# Coherent strain on an arbitrary cubic surface: limits and scaling

## Premises and conventions

A flat, laterally unbounded film of a cubic crystal, of thickness $h$, lies coherently on a rigid cubic substrate whose cube axes are parallel to its own. The strain is uniform and small, the film is linearly elastic, and its upper surface is free of traction. Components refer to the cube axes, $\mathbf n$ is the unit surface normal, and tension counts as positive. With relaxed lattice constants $a_s$ for the substrate and $a_f$ for the film, the strain in every in-plane direction is $e=(a_s-a_f)/a_f$.

We use the bulk modulus $K=(C_{11}+2C_{12})/3$ and the shear moduli $C'=(C_{11}-C_{12})/2$ and $C_{44}$, all taken positive. A strain $\varepsilon$ then has the energy density

$$w(\varepsilon)=\frac K2(\operatorname{tr}\varepsilon)^2+C'\sum_i\left(\varepsilon_{ii}-\tfrac13\operatorname{tr}\varepsilon\right)^2+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .\tag{1}$$

Anisotropy is measured by the Zener ratio $Z=C_{44}/C'$ or by $d=Z-1$. Repeated indices are summed in products with the stiffness tensor $C_{ijkl}$; other sums are written out.

## Strain and energy

Coherence requires the displacement gradient to multiply each in-plane vector by $e$. The gradient is therefore $eI+\mathbf b\otimes\mathbf n$ with one unknown vector $\mathbf b$, and

$$\varepsilon=eI+\tfrac12(\mathbf b\otimes\mathbf n+\mathbf n\otimes\mathbf b),\qquad \sigma_{ij}=(C_{11}+2C_{12})\,e\,\delta_{ij}+C_{ijkl}b_kn_l .$$

Zero traction, $\sigma\mathbf n=0$, reads $(C_{11}+2C_{12})\,e\,\mathbf n+A\mathbf b=0$ with $A_{ik}=C_{ijkl}n_jn_l$. For any nonzero vector $\mathbf p$ we have $\mathbf p\cdot A\mathbf p=2w(\operatorname{sym}\mathbf p\otimes\mathbf n)>0$, so $A$ is invertible.

Because $\sigma\mathbf n=0$, the part of the strain that contains $\mathbf b$ drops out of $\sigma:\varepsilon$. The film's energy density is $W=\tfrac12e\operatorname{tr}\sigma=\tfrac32Ke\,(3e+\mathbf b\cdot\mathbf n)$. Hence

$$\begin{aligned}\mathbf b&=-e\,(C_{11}+2C_{12})\,A^{-1}\mathbf n,\\ W&=\frac{e^2}{2}(C_{11}+2C_{12})\left[3-(C_{11}+2C_{12})\,\mathbf n\cdot A^{-1}\mathbf n\right].\end{aligned}\tag{2}$$

We define the biaxial modulus $M$ by $W=Me^2$.

## Dimensional analysis

No length other than $h$ enters, so $h$ appears in no dimensionless group. Strain and energy density are independent of thickness, and the energy per area is $Me^2h$. Multiplying all moduli by one factor leaves the strain unchanged and multiplies $M$ by that factor. Thus $\mathbf b/e$ and $M/C'$ depend on four numbers: $K/C'$, $Z$ and the two angles of $\mathbf n$.

The dependence on $K$ can be separated. Put

$$L=\frac1{\mathbf n\cdot A^{-1}\mathbf n},\qquad \mathbf v=LA^{-1}\mathbf n=\mathbf n+\mathbf t ,$$

where $\mathbf t$ lies in the surface plane because $\mathbf v\cdot\mathbf n=1$. A Lagrange multiplier shows that $\mathbf v$ minimises $\mathbf p\cdot A\mathbf p$ under the constraint $\mathbf p\cdot\mathbf n=1$, and that the minimum is $L$.

The constraint fixes the trace of $\operatorname{sym}\mathbf p\otimes\mathbf n$ at 1, so the first term of (1) contributes the constant $K$ to $\mathbf p\cdot A\mathbf p$. We may therefore write $L=K+\tfrac43G$, where the effective shear modulus $G$ and the vector $\mathbf t$ are independent of $K$. With $\kappa=\tfrac34(K/G)$, equation (2) becomes

$$\frac1M=\frac{2}{9K}+\frac1{6G},\qquad \mathbf b=-\frac{3\kappa\,e}{1+\kappa}(\mathbf n+\mathbf t),\qquad \varepsilon_{nn}=\frac{1-2\kappa}{1+\kappa}\,e .\tag{3}$$

Here $\varepsilon_{nn}=e+\mathbf b\cdot\mathbf n$ is the strain along the normal.

## The effective shear modulus

For a cubic crystal,

$$A_{ik}=(C_{12}+C_{44})\,n_in_k+C'D_i\,\delta_{ik},\qquad D_i=Z-2d\,n_i^2 .$$

Solving $A\mathbf v=L\mathbf n$ with $\mathbf v\cdot\mathbf n=1$ gives $v_i=n_i/(D_iS)$ and $L=C_{12}+C_{44}+C'/S$, where $S=\sum_i n_i^2/D_i$. Since $C_{12}=K-\tfrac23C'$, it follows that $G/C'=\tfrac34(Z-\tfrac23+1/S)$. In terms of the invariants $P=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2$ and $Q=n_1^2n_2^2n_3^2$,

$$\frac G{C'}=1+\frac{3d\,[ZP+d(Z-4)Q]}{Z^2-4ZdP+12d^2Q}.\tag{4}$$

The denominator equals $\det A/(LC'^2)$ and is positive, so (4) extends by continuity to points where a $D_i$ vanishes. It gives $G=C'$ on (001), $G=(C'+3C_{44})/4$ on (110) and $G=C_{44}$ on (111).

By (1), the minimum that defines $G$ cannot fall when either shear modulus rises. By (4), $G$ equals their common value when they coincide. So $G$ lies between $C'$ and $C_{44}$ for every normal. Since $M$ rises with $G$, for $Z>1$ no orientation stores less energy than (001) or more than (111).

The shear $\mathbf t$ vanishes when $D_i$ is the same for all nonzero components $n_i$. For $Z\ne1$ this selects the $\{001\}$, $\{110\}$ and $\{111\}$ surfaces.

These three orientations and (113) lie on the arc $\mathbf n=(\sin\theta/\sqrt2,\ \sin\theta/\sqrt2,\ \cos\theta)$. On it $v_1=v_2$, so $\mathbf t=\tau\mathbf m$ with the unit vector $\mathbf m=d\mathbf n/d\theta$. With $u=\sin^2\theta$ we have $D_1=D_2=Z-du$ and $D_3=Z-2d(1-u)$, which give

$$\frac G{C'}=Z-\frac{Zd\,(1-\tfrac32u)^2}{Z-3du(1-u)},\qquad \tau=-\frac{d\,(2-3u)\sin\theta\cos\theta}{Z-3du(1-u)} .\tag{5}$$

For (113), $u=2/11$ and $\mathbf m$ points along $[33\bar2]$, so

$$G_{113}=C_{44}\,\frac{3Z+118}{67Z+54},\qquad \tau_{113}=-\frac{48\sqrt2\,(Z-1)}{67Z+54}.\tag{6}$$

## A model SiGe film on Si(113)

We assume that the film has the elastic constants of silicon, for which the compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $K$ = 97.8 GPa, $C'$ = 50.85 GPa and $Z$ = 1.56.

For germanium fraction $x$ we assume the linear law $a_f=a_s(1+\eta x)$, with an assumed $\eta$ = 0.04. At $x$ = 0.25 the in-plane strain is $e$ = −0.990 %. All film values below belong to this model.

| Surface | $G$ (GPa) | $\kappa$ | $M$ (GPa) | $\varepsilon_{nn}/e$ | $\tau$ | $W$ (MJ/m³) |
|---|---|---|---|---|---|---|
| (001) | 50.85 | 1.44 | 180 | −0.772 | 0 | 17.7 |
| (113) | 61.44 | 1.19 | 201 | −0.633 | −0.241 | 19.7 |
| (110) | 72.34 | 1.01 | 219 | −0.511 | 0 | 21.4 |
| (111) | 79.51 | 0.923 | 229 | −0.440 | 0 | 22.4 |

## Misfit and thickness

The linear law gives $e=-\eta x/(1+\eta x)$, so within linear elasticity

$$W=M\eta^2x^2\,[1-2\eta x+O(\eta^2x^2)] .$$

The correction $2\eta x$ is 2 % for the model film. At $h$ = 10 nm on (113), the stored energy per area is 0.197 J/m².

The thickness at which the film reaches a prescribed energy per area scales as $1/(Me^2)$, and hence as $x^{-2}$ at small $x$. At equal misfit, that thickness on (113) is 0.898 times its value on (001).

## Bulk against shear stiffness

We vary $\kappa$ through $K$, keeping the shear moduli and the normal fixed. From (3), $\operatorname{tr}\varepsilon=3e/(1+\kappa)$, and the two regimes are:

| Regime | $M$ | $\varepsilon_{nn}/e$ | Limiting state |
|---|---|---|---|
| $\kappa\ll1$ | $\tfrac92K\,(1-\kappa+\dots)$ | $1-3\kappa+\dots$ | $\varepsilon=eI$, shape preserved |
| $\kappa\gg1$ | $6G\,(1-1/\kappa+\dots)$ | $-2+3/\kappa+\dots$ | $\operatorname{tr}\varepsilon=0$, volume preserved |

The volume term of (1) holds the fraction $1/(1+\kappa)$ of the energy. **The crossover is at $\kappa=1$**, where volume change and shape change cost the same. The normal strain changes sign at $\kappa=1/2$; above this value a film compressed in the plane expands along the normal.

On (113) the model has $\kappa$ = 1.19, and the volume term holds 45.6 % of the energy. The asymptotes $\tfrac92K$ and $6G$ are 440 GPa and 369 GPa, against $M$ = 201 GPa.

Orientation acts on the energy through $G$, with the sensitivity $\partial\ln M/\partial\ln G=\kappa/(1+\kappa)$. This is less than 1, so the contrast between surfaces is weaker in $M$ than in $G$. Going from (001) to (113) raises $G$ by 20.8 % and $M$ by 11.3 %.

## Weak anisotropy

Expanding (4) and $v_i=n_i/(D_iS)$ about $d=0$ gives

$$\frac G{C'}=1+3\,(Pd-Vd^2)+O(d^3),\qquad t_i=2d\,n_i\Big(n_i^2-\sum_jn_j^4\Big)+O(d^2),$$

where

$$V=P+3Q-4P^2=\sum_in_i^6-\Big(\sum_in_i^4\Big)^2 .$$

$V$ is the variance of the numbers $n_i^2$ taken with weights $n_i^2$, so it is non-negative. To leading order $|\mathbf t|=2|d|\sqrt V$.

Imposing $\mathbf t=0$ would replace the minimum $L$ by $\mathbf n\cdot A\mathbf n=K+\tfrac43C'(1+3Pd)$. The first-order result therefore describes a film that is forbidden to shear, and the second-order term is the leading reduction due to shear.

On (113), $P$ = 0.157 and $V$ = 0.0787. The pole of (6) sets the radius of convergence at $|d|=121/67$, and the model's $d$ = 0.564 lies inside it. The ratio $G/C'$ is 1.266 at first order, 1.191 at second order and 1.208 from (6). Forbidding the shear would raise $W$ by 2.5 %.

## Strong anisotropy

For $Q>0$, equation (4) has the limits

$$\frac G{C_{44}}\to\frac14+\frac P{12Q}\quad(Z\to0),\qquad \frac G{C_{44}}\to\frac{3Q}{1-4P+12Q}\quad(Z\to\infty).$$

Such a surface has $G\propto C_{44}$ at both extremes.

For $Q=0$ and $0<P<1/4$, the normal lies in a cube face, away from the $\langle001\rangle$ and $\langle110\rangle$ directions. Then $G$ scales with $C'$ instead: $G/C'\to1/4$ for $Z\to0$, and $G/C'\to(1-P)/(1-4P)$ for $Z\to\infty$.

On (113) the leading corrections follow from (6):

| Regime | $G/C_{44}$ | $\tau$ |
|---|---|---|
| $Z\to0$ | $\frac{59}{27}-\left(\frac{44}{27}\right)^2Z+\dots$ | $\frac{8\sqrt2}{9}\left(1-\frac{121}{54}Z+\dots\right)$ |
| $Z\to\infty$ | $\frac3{67}+\left(\frac{88}{67}\right)^2\frac1Z+\dots$ | $-\frac{48\sqrt2}{67}\left(1-\frac{121}{67Z}+\dots\right)$ |

The shear saturates at both ends and changes sign at $Z=1$. The modulus has **two crossovers, at $Z=54/67$ and $Z=118/3$**, where the two terms of the denominator and of the numerator in (6), respectively, are equal. Keeping the larger term of each between the crossovers gives the intermediate scaling $G\sim\tfrac{118}{67}C'$. The model lies in this interval, a factor 1.94 above the lower crossover.

How sharply are the three regimes separated on (113)? The plot compares $G/C_{44}$ from (6), which depends on $Z$ alone, with the result of keeping only the larger terms: a plateau at 2.19, a fall as $1/Z$ and a second plateau at 0.0448. Both crossovers are broad, with the two curves differing by nearly a factor of 2 at each, so the model, at $Z$ = 1.56, needs the full expression.

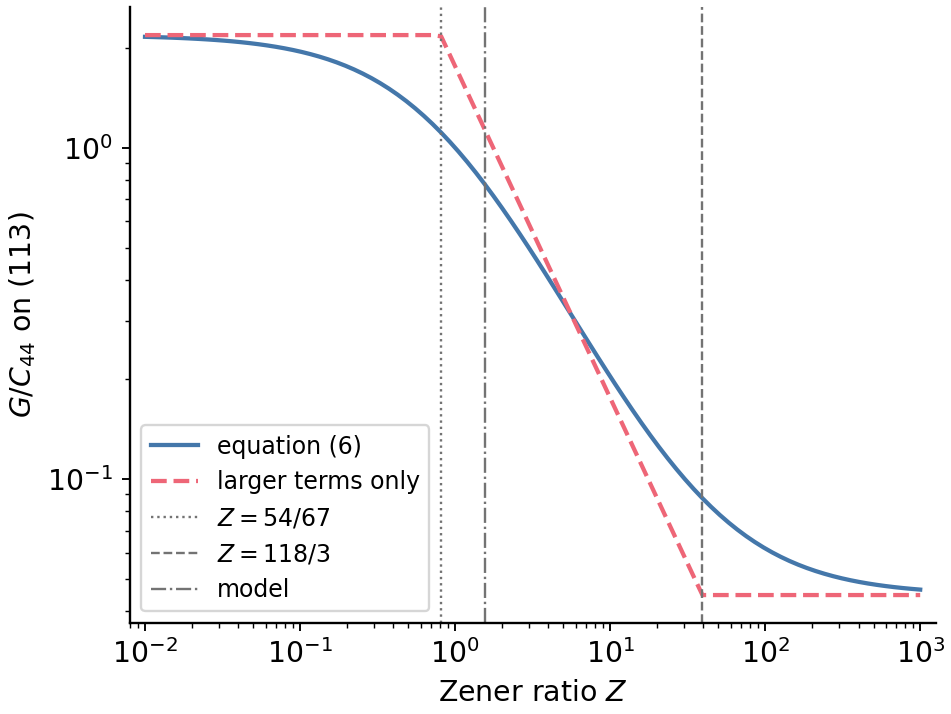

## Small tilts from (001) and (111)

Near (001), expansion of (5) in $u=\sin^2\theta$ gives

$$\frac G{C'}=1+\frac{3d}{Z}\,u\left[1+\Big(\frac Z4+2-\frac3Z\Big)u+O(u^2)\right],$$

$$\tau=-\frac{2d}{Z}\sin\theta\left[1+\Big(1-\frac3Z\Big)u+O(u^2)\right].$$

A small miscut thus produces shear at first order in the angle and changes the energy at second order.

Strong anisotropy narrows the range of the leading term:

- For $Z\to0$ at fixed $u/Z$, (5) becomes $G/C'\simeq Z/(Z+3u)$. **The crossover angle is $\theta\simeq\sqrt{Z/3}$**, beyond which $G$ falls well below $C'$.
- For $Z\to\infty$ at fixed $Zu$, it becomes $G/C'-1\simeq u\,(3+\tfrac34Zu)$. **The crossover angle is $\theta\simeq2/\sqrt Z$**, where quadratic growth with angle gives way to quartic growth.

The (113) surface is tilted by 25.2° from (001). Treating it as a miscut (001) surface gives, for the model:

| Quantity | Leading order | With correction | Equation (6) |
|---|---|---|---|
| $G/C'-1$ | 0.197 | 0.213 | 0.208 |
| $\tau$ | −0.307 | −0.256 | −0.241 |

Near (111), put $\delta=\theta-\arccos(1/\sqrt3)$. Then (5) gives

$$\frac G{C_{44}}=1-\frac{6d}{Z+2}\,\delta^2+O(\delta^3),\qquad \tau=\frac{4d}{Z+2}\,\delta+O(\delta^2).$$

The shear vanishes on both (001) and (111), so its magnitude has a maximum between them. For the model, numerical maximisation of (5) gives $|\tau|$ = 0.246 at $\theta$ = 28.5°. The (113) surface reaches 98 % of this maximum.

## The strained lattice in diffraction

To first order in $e$, the film lattice is the substrate lattice mapped by $I+\mathbf b\otimes\mathbf n$. Planes parallel to the surface stay parallel to it, while lattice rows along $\mathbf n$ lean through the angle $\mathbf b\cdot\mathbf m$. The model film on (113) has $\varepsilon_{nn}$ = 0.627 %, and these rows lean by 0.223° towards [001].

Reciprocal vectors transform with the inverse transpose of this map. A substrate reflection $\mathbf q$, with components $q_n=\mathbf q\cdot\mathbf n$ and $q_m=\mathbf q\cdot\mathbf m$, therefore has its film counterpart displaced by

$$\Delta\mathbf q=-(\mathbf b\cdot\mathbf q)\,\mathbf n=\frac{3\kappa\,e}{1+\kappa}\,(q_n+\tau q_m)\,\mathbf n .$$

Every shift is along the normal. A symmetric reflection has $q_m=0$ and measures $e$ through the factor $3\kappa/(1+\kappa)$, which is 1.63 on (113) and 1.77 on (001). A reflection with $q_m\ne0$ then determines $\tau$. For the 004 reflection of the (113) film, $q_m/q_n=-\tan\theta$, so the shear multiplies the shift by $1-\tau\tan\theta$ = 1.11.